How deep can a C–V profile reach? Response of the breakdown limit

THE QUESTION

A planar Schottky contact sits on n-type silicon with a uniform donor density N = 10¹⁸ cm⁻³. A capacitance–voltage (C–V) sweep pushes the depletion edge into the silicon until the diode breaks down. The permittivity is ε = 11.7 ε₀ (compiled value at 300 K, Ioffe Institute). We assume a critical field Ec = 1.2 × 10⁶ V/cm at this doping and a built-in potential Vbi = 0.8 V, so the results below belong to this model diode.

Predict the sign and size of the change in the greatest depth reached when each of these changes is made separately. Then find the largest reverse bias and the range of depths swept.

1. N doubles at fixed Ec.
2. Ec rises by 20 %.
3. N doubles, and Ec follows an avalanche condition.
4. Vbi rises by 0.2 V.
5. A sheet of donors is added below the contact.
6. An undoped spacer is inserted under the contact.

PREMISES

Depth x is measured from the contact, q is the elementary charge and E is the magnitude of the field. We use the depletion approximation: the donors are fully ionised, the region 0 < x < W holds no free carriers, and the material beyond W is neutral. There are no acceptors or traps, and no potential drops in the metal.

Reverse bias V counts as positive, so the potential across the depleted layer is ψ = Vbi + V. The diode is a lossless capacitor from V = 0 up to the bias Vmax at which the peak field reaches Ec. Both Ec and Vbi keep their values unless a change says otherwise.

THE LIMIT

For any donor profile N(x), Gauss's law with E(W) = 0 gives

E(x) = (q/ε) ∫ N(y) dy, with y from x to W.

The field peaks at the contact, where E(0) = qQ/ε. Here Q = ∫ N dx, taken from 0 to W, is the number of uncovered donors per area. Integrating the field by parts gives

ψ = (q/ε) ∫ x N(x) dx, with x from 0 to W.   (1)

Moving the edge by dW uncovers the charge per area qN(W) dW and takes the voltage dV = (q/ε) W N(W) dW. Their ratio is the capacitance per area, C = ε/W. The sweep therefore measures the depth W = ε/C and the density at that depth, N(W) = 2/[qε d(1/C²)/dV].

The condition E(0) ≤ Ec limits Q, including the donors already uncovered at zero bias, to

Qmax = εEc/q.   (2)

Think of Qmax as a budget of donors, spent from the contact inward. Uniform material has Q = NW, so

Wmax = εEc/(qN).   (3)

Equation (1) becomes ψ = qNW²/(2ε). It gives the potential at breakdown and the zero-bias depth:

ψmax = Vbi + Vmax = εEc²/(2qN),   W₀ = √(2εVbi/(qN)).   (4)

The sweep covers the window Δ = Wmax − W₀.

Our baseline has Qmax = 7.76 × 10¹² cm⁻², Wmax = 77.6 nm, W₀ = 32.2 nm, Δ = 45.4 nm and Vmax = 3.86 V. Below, primes mark values after a change, and unprimed symbols keep their baseline values.

CHANGE 1: TWICE THE DOPING AT FIXED Ec

Prediction. The budget is the same and is spent twice as fast, so Wmax halves. The starting depth W₀ falls by the smaller factor √2, so the window loses more than half its width.

Calculation. Equations (3) and (4) give Wmax′ = 38.8 nm and Vmax′ = 1.53 V. The window shrinks by 64.7 %. It closes when ψmax = Vbi, at the density N* = εEc²/(2qVbi) = 5.82 × 10¹⁸ cm⁻³, where the zero-bias field already equals Ec.

CHANGE 2: A HIGHER CRITICAL FIELD

Prediction. The budget and the depth grow in proportion to Ec. The potential is the area under a triangular field profile whose height and base both grow, so it rises as Ec². Since W₀ stays put, all the added depth goes into the window, which grows by a larger fraction than Wmax.

Calculation. The depth rises by 20 % to 93.1 nm. The potential ψmax rises by 44 %, giving Vmax′ = 5.90 V, and the window widens by 34 %.

CHANGE 3: TWICE THE DOPING, WITH Ec RESPONDING

Let electrons and holes share one local ionisation coefficient α ∝ Eᵐ, with an assumed exponent m = 4. For equal coefficients, avalanche breakdown occurs when ∫ α dx across the depleted layer equals 1. We choose the prefactor of α so that the baseline diode breaks down at the assumed Ec.

Prediction. At a given peak field, heavier doping makes the layer thinner and leaves carriers less distance in which to ionise. Breakdown then needs a higher field, which enlarges the budget. That higher field meets the avalanche condition in a layer thinner than the baseline one. The depth thus falls, but by less than half.

Calculation. For the triangular field E = Ec(1 − x/Wmax), the integral is α(Ec)Wmax/(m + 1). The product Ecᵐ Wmax is therefore the same at every doping. Combining this with equation (3) gives

Ec′/Ec = (N′/N)^(1/(m+1)),   Wmax′/Wmax = (N′/N)^(−m/(m+1)).   (5)

Doubling N raises the critical field by 14.9 % and lowers the depth by 42.6 %, to 44.6 nm.

Going the other way, a diode with one tenth of the baseline doping has Ec′ = 7.57 × 10⁵ V/cm and Wmax′ = 490 nm. Our baseline diode has a critical field 1.58 times as high as that one, yet its reach is shorter by a factor of 6.31.

The donor density N runs over two decades in the figure, which shows W₀ for Vbi = 0.8 V and Wmax both for a fixed Ec = 1.2 × 10⁶ V/cm and from equation (5) with m = 4. The sweep covers the depths between W₀ and Wmax, and at fixed Ec this window closes where the two lines cross, at N* = 5.82 × 10¹⁸ cm⁻³. When Ec responds, Wmax falls more slowly with doping, and the window is still open at N*.

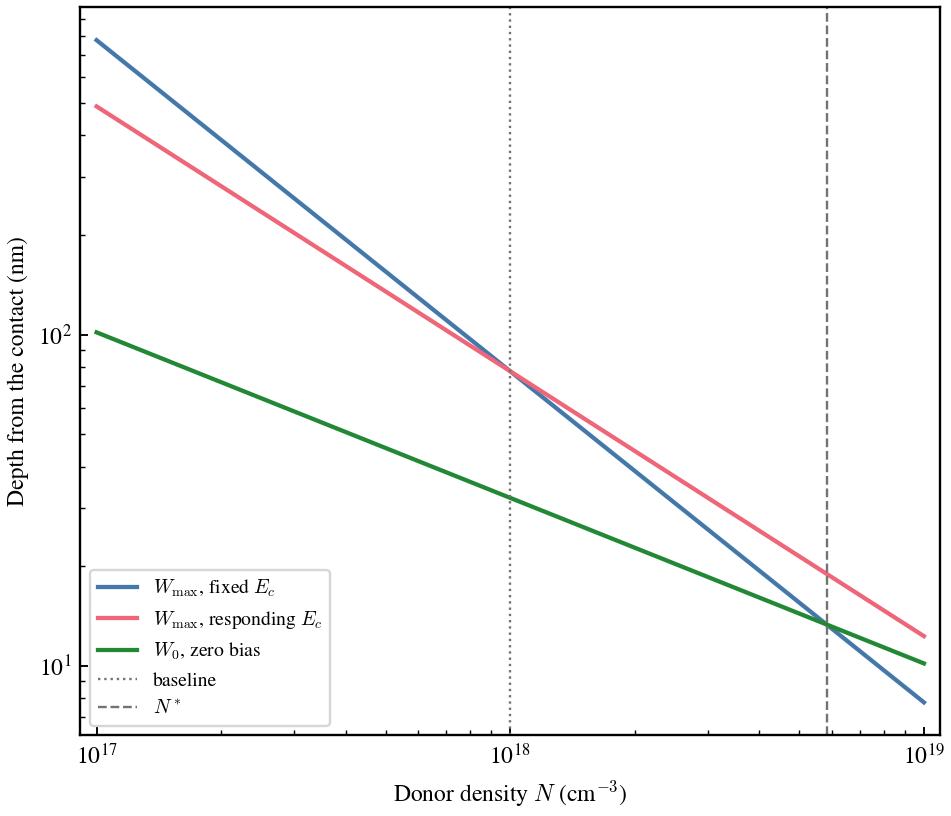

CHANGE 4: A LARGER BUILT-IN POTENTIAL

Prediction. Equation (2) does not contain Vbi, so the depth limit does not move. The contact now supplies more of the same ψmax, and Vmax falls volt for volt. More of the budget is spent before the sweep starts, so the window narrows from its shallow side.

Calculation. Wmax stays at 77.6 nm and Vmax′ = 3.66 V. The starting depth grows as √Vbi to 36.0 nm, and the window shrinks by 8.4 %.

CHANGE 5: A BURIED DONOR SHEET

Add a sheet of zero thickness with σ = 2 × 10¹² donors per cm² at the depth d = 40 nm, between W₀ and Wmax.

Prediction. The sheet takes σ out of the budget, so the depth falls by σ/N, wherever the sheet lies, provided the edge gets past it. The same total charge now sits closer to the contact on average, so by equation (1) the breakdown bias falls too.

Calculation. The budget NWmax′ + σ = Qmax gives Wmax′ = Wmax − σ/N = 57.6 nm, a loss of 20 nm. Equation (1) gives ψmax′ = (q/ε)(NWmax′²/2 + σd), so

ψmax′ − ψmax = −(qσ/ε)[Wmax − σ/(2N) − d].

The breakdown bias falls by 0.853 V. The edge gets past the sheet if σ < N(Wmax − d) = 3.76 × 10¹² cm⁻², which holds here. A heavier sheet exhausts the budget and ends the profile at x = d.

CHANGE 6: AN UNDOPED SPACER

Insert undoped silicon of thickness t = 20 nm between the contact and the doped material.

Prediction. The spacer holds no donors and costs nothing from the budget, so the depth measured from the contact grows by t. At breakdown the spacer carries the field Ec throughout, which takes an extra voltage Ec t.

Calculation. Wmax′ = Wmax + t = 97.6 nm, and the breakdown bias rises by 2.40 V. The thickness of doped material uncovered at breakdown is still 77.6 nm. At zero bias, equation (1) reads Vbi = qN(W₀′² − t²)/(2ε), so W₀′ = √(W₀² + t²) = 37.9 nm. This exceeds W₀ by less than t, so the window widens.

ANSWERS SIDE BY SIDE

Case | Wmax (nm) | Window Δ (nm) | Vmax (V)
Baseline | 77.6 | 45.4 | 3.86
1. Twice N, fixed Ec | 38.8 | 16.1 | 1.53
2. Higher Ec | 93.1 | 60.9 | 5.90
3. Twice N, responding Ec | 44.6 | 21.8 | 2.27
4. Larger Vbi | 77.6 | 41.6 | 3.66
5. Donor sheet | 57.6 | 25.4 | 3.00
6. Undoped spacer | 97.6 | 59.7 | 6.26